## Trapped holes at the SiON/HfSiO boundary: how the field shift responds

### Question

A p-channel transistor has a two-layer gate stack: SiON (layer 1) on the silicon channel, HfSiO (layer 2) between the SiON and the gate. Holes are trapped in a sheet at the boundary of the two layers. The stack voltage is held while the sheet charges.

For each change below, predict the sign and size of its effect on the two field shifts, first by reasoning, then by calculation. Each change starts from the same reference stack and leaves the other inputs as they were.

1. The trapped density doubles, or electrons replace the holes.
2. The stack voltage is raised, or its polarity is reversed.
3. The HfSiO thickness doubles.
4. The SiON thickness doubles.
5. Both thicknesses double.
6. The permittivity of the HfSiO is raised.
7. The holes sit inside the HfSiO instead of at the boundary.
8. The channel-side charge is held instead of the stack voltage.

### Conventions and premises

- Thicknesses $t_1,t_2$; absolute permittivities $\varepsilon_1=k_1\varepsilon_0$, $\varepsilon_2=k_2\varepsilon_0$.
- Positive field points from layer 1 to layer 2, that is, from channel to gate.
- Stack voltage $V$ = potential at the channel face minus potential at the gate face. With the transistor on, the gate is negative with respect to the channel, so $V>0$.
- Voltage drops inside the silicon and the gate are not part of $V$.
- $Q$ is the trapped charge per area, averaged over the plane. Holes: $Q=+qN$, with $N$ the trapped density and $q$ the elementary charge.
- The layers are uniform, linear dielectrics. The problem is one-dimensional. The sheet is the sole charge in the stack.
- $\Delta$ means: value with the sheet minus value without it, in the same stack.

### The result

Voltage and Gauss's law at the boundary give two equations:

$$E_1t_1+E_2t_2=V,\qquad \varepsilon_2E_2-\varepsilon_1E_1=Q .$$

Insert $E_2=(Q+\varepsilon_1E_1)/\varepsilon_2$ into the first and multiply by $\varepsilon_2$:

$$E_1(\varepsilon_2t_1+\varepsilon_1t_2)+Qt_2=\varepsilon_2V .$$

With $D=\varepsilon_2t_1+\varepsilon_1t_2$,

$$E_1=\frac{\varepsilon_2V-Qt_2}{D},\qquad E_2=\frac{\varepsilon_1V+Qt_1}{D}.$$

Subtract the values at $Q=0$ and the same $V$:

$$\boxed{\;\Delta E_1=-\frac{Qt_2}{D},\qquad \Delta E_2=+\frac{Qt_1}{D}\;}$$

Trapped holes lower the SiON field and raise the HfSiO field.

### Three tools for reasoning

**Interface potential.** Both outer faces have fixed potentials. The sheet couples to them through the capacitances per area $c_1=\varepsilon_1/t_1$ and $c_2=\varepsilon_2/t_2$, which act in parallel. The sheet therefore raises the boundary potential by

$$\Delta\varphi=\frac{Q}{c_1+c_2}=\frac{Qt_1t_2}{D},\qquad \Delta E_1=-\frac{\Delta\varphi}{t_1},\qquad \Delta E_2=+\frac{\Delta\varphi}{t_2}.$$

Hence $\Delta E_2/\Delta E_1=-t_1/t_2$. The permittivities drop out of this ratio.

**Image charge.** Gauss's law gives the charge per area on the channel side as $\varepsilon_1E_1$ and on the gate side as $-\varepsilon_2E_2$. The sheet changes them by $-Qc_1/(c_1+c_2)$ and $-Qc_2/(c_1+c_2)$. The sum is $-Q$; the larger capacitance takes the larger part.

**Voltage shares.** Without the sheet, the layers carry the fractions

$$w_1=\frac{\varepsilon_2t_1}{D},\qquad w_2=\frac{\varepsilon_1t_2}{D},\qquad w_1+w_2=1$$

of $V$. These two numbers fix the response to every change of thickness or permittivity, because they are the two parts of $D$ divided by $D$.

### Reference stack

The numbers belong to a model stack of the SiON/HfSiO kind. Its relative permittivities are assumed: $k_1=$ 5 and $k_2=$ 12. The given conditions are $t_1=$ 1 nm, $t_2=$ 3 nm, $V=$ 1.5 V and $N=$ 2 × 10¹² cm$^{-2}$.

| Quantity | SiON | HfSiO |
|---|---|---|
| Voltage share | 0.444 | 0.556 |
| Field without sheet (V/nm) | 0.667 | 0.278 |
| Field shift (V/nm) | −0.0402 | 0.0134 |

The boundary potential rises by 0.0402 V.

### Change 1: amount and sign of the charge

**Reasoning.** The two equations are linear in $Q$. Twice the density gives twice each shift. Electrons give $Q<0$: the boundary potential falls, the SiON field rises and the HfSiO field falls.

**Calculation.** For a doubled hole density, $\Delta E_1=$ −0.0804 V/nm and $\Delta E_2=$ 0.0268 V/nm. For electrons at the reference density, $\Delta E_1=$ 0.0402 V/nm and $\Delta E_2=$ −0.0134 V/nm.

If both carriers are trapped at the boundary, $Q$ is the net charge. Equal densities of holes and electrons leave the averaged fields unshifted.

### Change 2: stack voltage

**Reasoning.** $V$ adds a field that does not depend on $Q$. At fixed trapped density the shifts in V/nm stay as they were. The fields without the sheet grow in proportion to $V$, so the relative shifts fall as $1/V$.

**Calculation.** Divide each shift by its field without the sheet, $E_1^0=\varepsilon_2V/D$ or $E_2^0=\varepsilon_1V/D$:

$$\frac{\Delta E_1}{E_1^0}=-\frac{Qt_2}{\varepsilon_2V},\qquad \frac{\Delta E_2}{E_2^0}=+\frac{Qt_1}{\varepsilon_1V}.$$

| $V$ (V) | Relative shift, SiON (%) | Relative shift, HfSiO (%) |
|---|---|---|
| 1.5 | −6.03 | 4.83 |
| 2 | −4.52 | 3.62 |

**Polarity reversed.** Now $V<0$ and both fields without the sheet point from gate to channel. $\Delta E_1$ is still negative, so it now adds to the strength of the SiON field. $\Delta E_2$ is still positive and weakens the HfSiO field. For the reference voltage with reversed sign and the same trapped holes:

- $E_1$ goes from −0.667 to −0.707 V/nm: stronger.
- $E_2$ goes from −0.278 to −0.264 V/nm: weaker.

The sign of a shift and the change in field strength are thus separate questions. The first depends on $Q$, the second on $Q$ and $V$ together.

### Change 3: thicker HfSiO

**Reasoning.** A thicker layer 2 has a smaller $c_2$. The gate takes less of the image charge and the channel side takes more. $\Delta E_1$ becomes more negative. $\Delta E_2$ shrinks, since the gate-side image charge is $-\varepsilon_2\Delta E_2$.

The growth of $\Delta E_1$ is bounded. At most the whole image charge $-Q$ moves to the channel side:

$$\lim_{t_2\to\infty}\Delta E_1=-\frac{Q}{\varepsilon_1}.$$

**Calculation.** Doubling $t_2$ doubles the part $\varepsilon_1t_2$ of $D$, so $D$ is multiplied by $1+w_2$. The factors are

$$\Delta E_1:\ \frac{2}{1+w_2},\qquad \Delta E_2:\ \frac{1}{1+w_2}.$$

For $t_2=$ 6 nm these are 1.29 and 0.643. The shifts become −0.0517 V/nm in the SiON and 0.00862 V/nm in the HfSiO. The limit for $\Delta E_1$ is −0.0724 V/nm.

The relative SiON shift from change 2 contains $t_2$ as a plain factor. It doubles, because $E_1^0$ falls while $\Delta E_1$ grows in magnitude.

The SiON shift grows in magnitude toward its limit $-Q/\varepsilon_1$ as the HfSiO thickens, whereas the HfSiO shift decays toward zero. Both shifts are plotted against $t_2$ at held stack voltage, with $t_1=$ 1 nm, $k_1=$ 5, $k_2=$ 12 and $N=$ 2 × 10¹² cm$^{-2}$ fixed.

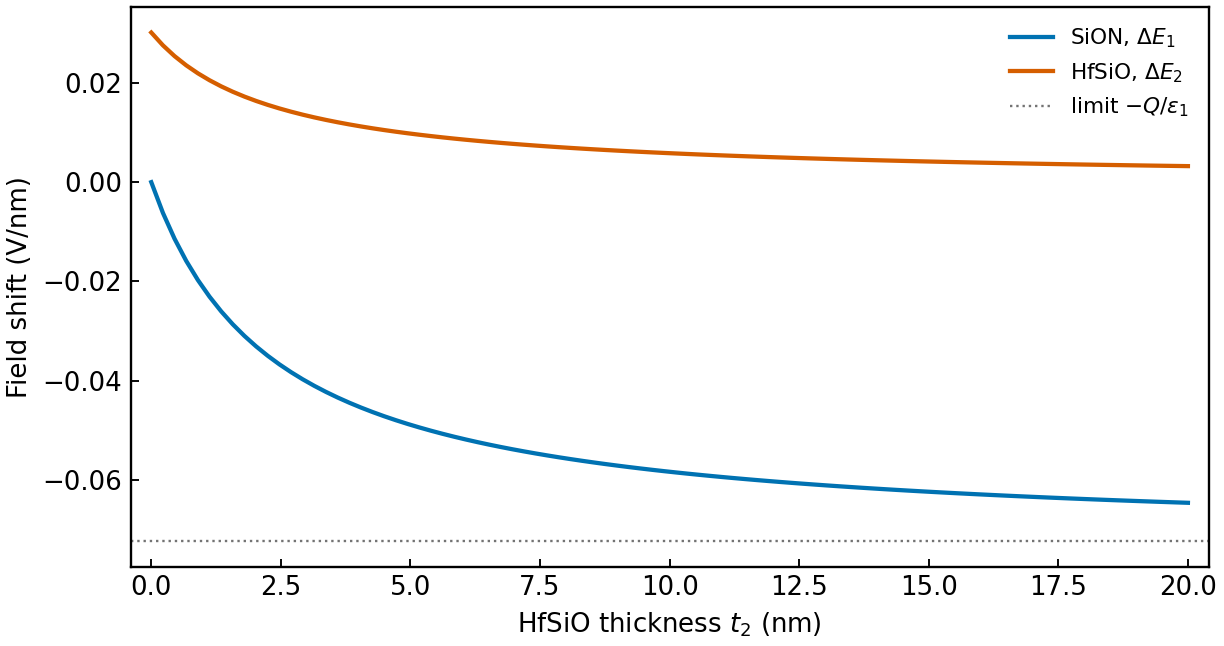

### Change 4: thicker SiON

**Reasoning.** Exchange the roles of the layers. $c_1$ falls, the gate takes more of the image charge, $\Delta E_1$ shrinks in magnitude and $\Delta E_2$ grows.

**Calculation.** $D$ is multiplied by $1+w_1$. The factors are

$$\Delta E_1:\ \frac{1}{1+w_1},\qquad \Delta E_2:\ \frac{2}{1+w_1}.$$

For $t_1=$ 2 nm they are 0.692 and 1.38. The shifts become −0.0278 V/nm and 0.0186 V/nm.

The relative SiON shift $-Qt_2/(\varepsilon_2V)$ does not contain $t_1$. The thicker SiON lowers $E_1^0$ and $\Delta E_1$ by the same factor.

### Change 5: both layers thicker by the same factor

**Reasoning.** Both capacitances fall by the same factor, so the image charge divides between the faces as before. Image charge fixes the field shift at each face. Both field shifts stay unchanged.

**Calculation.** Replace $t_1,t_2$ by $st_1,st_2$. Then $D$ becomes $sD$ and $s$ cancels in both shifts. The potential shift $\Delta\varphi=Qt_1t_2/D$ is multiplied by $s$. For $s=2$ it becomes 0.0804 V.

At held $V$ the fields without the sheet are divided by $s$. The relative shifts are therefore multiplied by $s$.

### Change 6: higher permittivity in layer 2

**Reasoning.** $c_2$ rises, so the same charge raises the boundary potential less. The thicknesses are fixed, and both field shifts equal $\Delta\varphi$ divided by a thickness. Both shrink, by the same factor.

The image charge on the gate nevertheless grows: it is $\varepsilon_2\Delta E_2$ in magnitude, equal to $Qw_1$, and $w_1$ rises with $\varepsilon_2$.

**Calculation.** If $\varepsilon_2$ is multiplied by $r$, the part $\varepsilon_2t_1$ of $D$ is multiplied by $r$. The common factor is

$$\frac{1}{1+(r-1)w_1}.$$

For an assumed new value $k_2=$ 20 the factor is 0.771. The shifts become −0.0310 V/nm and 0.0103 V/nm.

A higher $\varepsilon_1$ also reduces both shifts by a common factor, with $w_2$ in place of $w_1$.

### Change 7: holes inside the HfSiO

Let the sheet lie at distance $x$ from the boundary, with $0<x<t_2$. The HfSiO then has a near part, between boundary and sheet, and a far part, between sheet and gate.

**Reasoning.** The sheet is closer to the gate, which takes more of the image charge. $\Delta E_1$ shrinks in magnitude. The boundary no longer carries charge, so $\varepsilon E$ is continuous there. The near part must shift in the same direction as the SiON: its field **falls**, opposite to the reference case. The total voltage is held, so the field in the far part rises.

**Calculation.** The shifts obey

$$\varepsilon_2\Delta E_{\text{near}}=\varepsilon_1\Delta E_1,\qquad \varepsilon_2\Delta E_{\text{far}}=\varepsilon_1\Delta E_1+Q,$$

$$t_1\Delta E_1+x\,\Delta E_{\text{near}}+(t_2-x)\Delta E_{\text{far}}=0 .$$

Insert the first two into the third and multiply by $\varepsilon_2$:

$$D\,\Delta E_1+Q(t_2-x)=0 .$$

Hence

$$\Delta E_1=-\frac{Q(t_2-x)}{D},\qquad \Delta E_{\text{near}}=-\frac{\varepsilon_1}{\varepsilon_2}\frac{Q(t_2-x)}{D},\qquad \Delta E_{\text{far}}=\frac{Q(\varepsilon_2t_1+\varepsilon_1x)}{\varepsilon_2D}.$$

At $x=0$ the first and last return the boxed result. For $x=$ 1 nm:

| Region | Field shift (V/nm) |
|---|---|
| SiON | −0.0268 |
| HfSiO, near part | −0.0112 |
| HfSiO, far part | 0.0190 |

The far part has a larger shift than the HfSiO had in the reference case, by the factor $1+\varepsilon_1x/(\varepsilon_2t_1)=$ 1.42.

**Holes spread evenly through the HfSiO.** A slice of thickness $dx$ holds the charge $Q\,dx/t_2$. Linearity permits the sum over slices:

$$\Delta E_1=-\int_0^{t_2}\frac{Q}{t_2}\frac{t_2-x}{D}\,dx=-\frac{Qt_2}{2D}.$$

The SiON shift is half of the reference value, here −0.0201 V/nm. The factor one half does not depend on the permittivities.

### Change 8: channel-side charge held, stack voltage free

**Reasoning.** The charge on the channel side is $\varepsilon_1E_1$. Holding it holds $E_1$, so the SiON shift vanishes. The whole image charge must then appear on the gate. The HfSiO field rises by more than at held $V$, and the stack voltage must rise too.

**Calculation.** Put $\Delta E_1=0$ into Gauss's law at the boundary:

$$\Delta E_2=\frac{Q}{\varepsilon_2},\qquad \Delta V=t_2\,\Delta E_2=\frac{Qt_2}{\varepsilon_2}.$$

The HfSiO shift is 0.0302 V/nm, which is 2.25 times the reference value; the factor equals $1/w_1$. The stack voltage rises by 0.0905 V.

**Link to the boxed result.** At fixed $Q$, raising $V$ by $\Delta V$ raises $E_1$ by $\varepsilon_2\Delta V/D=Qt_2/D$. This cancels the shift at held voltage.

**Gate voltage.** Let the gate be a metal with unchanged work function, and let the band bending in the silicon be unchanged along with its charge. The gate potential relative to the channel face is $-V$. The gate voltage for the same channel-side charge then moves by $-\Delta V$, that is, to more negative values.

### Small changes of any input

Differentiate the logarithm of each shift. For example,

$$\frac{\partial\ln|\Delta E_1|}{\partial\ln t_2}=1-\frac{\varepsilon_1t_2}{D}=w_1 .$$

The remaining entries follow in the same way. Each is the relative change of a shift's magnitude per small relative increase of one input.

| Input raised | SiON shift | HfSiO shift |
|---|---|---|
| $Q$ | $1$ | $1$ |
| $V$ | $0$ | $0$ |
| $t_1$ | $-w_1$ | $+w_2$ |
| $t_2$ | $+w_1$ | $-w_2$ |
| $\varepsilon_1$ | $-w_2$ | $-w_2$ |
| $\varepsilon_2$ | $-w_1$ | $-w_1$ |

Example: the HfSiO becomes thicker by 5 %. The table predicts that the SiON shift grows in magnitude by 2.22 %. The full formula gives 2.16 %.

### Answers side by side

All values are for the model stack, in V/nm.

| Case | $\Delta E_1$ | $\Delta E_2$ |
|---|---|---|
| Reference | −0.0402 | 0.0134 |
| 1. Hole density doubled | −0.0804 | 0.0268 |
| 1. Electrons instead of holes | 0.0402 | −0.0134 |
| 2. $V$ raised or reversed | −0.0402 | 0.0134 |
| 3. HfSiO thickness doubled | −0.0517 | 0.00862 |
| 4. SiON thickness doubled | −0.0278 | 0.0186 |
| 5. Both thicknesses doubled | −0.0402 | 0.0134 |
| 6. $\varepsilon_2$ raised | −0.0310 | 0.0103 |
| 7. Sheet inside HfSiO | −0.0268 | near −0.0112, far 0.0190 |
| 8. Channel-side charge held | 0 | 0.0302 |

With a positive sheet at the boundary and $V$ held, no choice of thicknesses or permittivities reverses either sign, because $D$, $t_1$ and $t_2$ are positive. Among the changes treated here, a sign reverses when the charge changes sign (change 1) or, in the near part of the HfSiO, when the sheet leaves the boundary (change 7).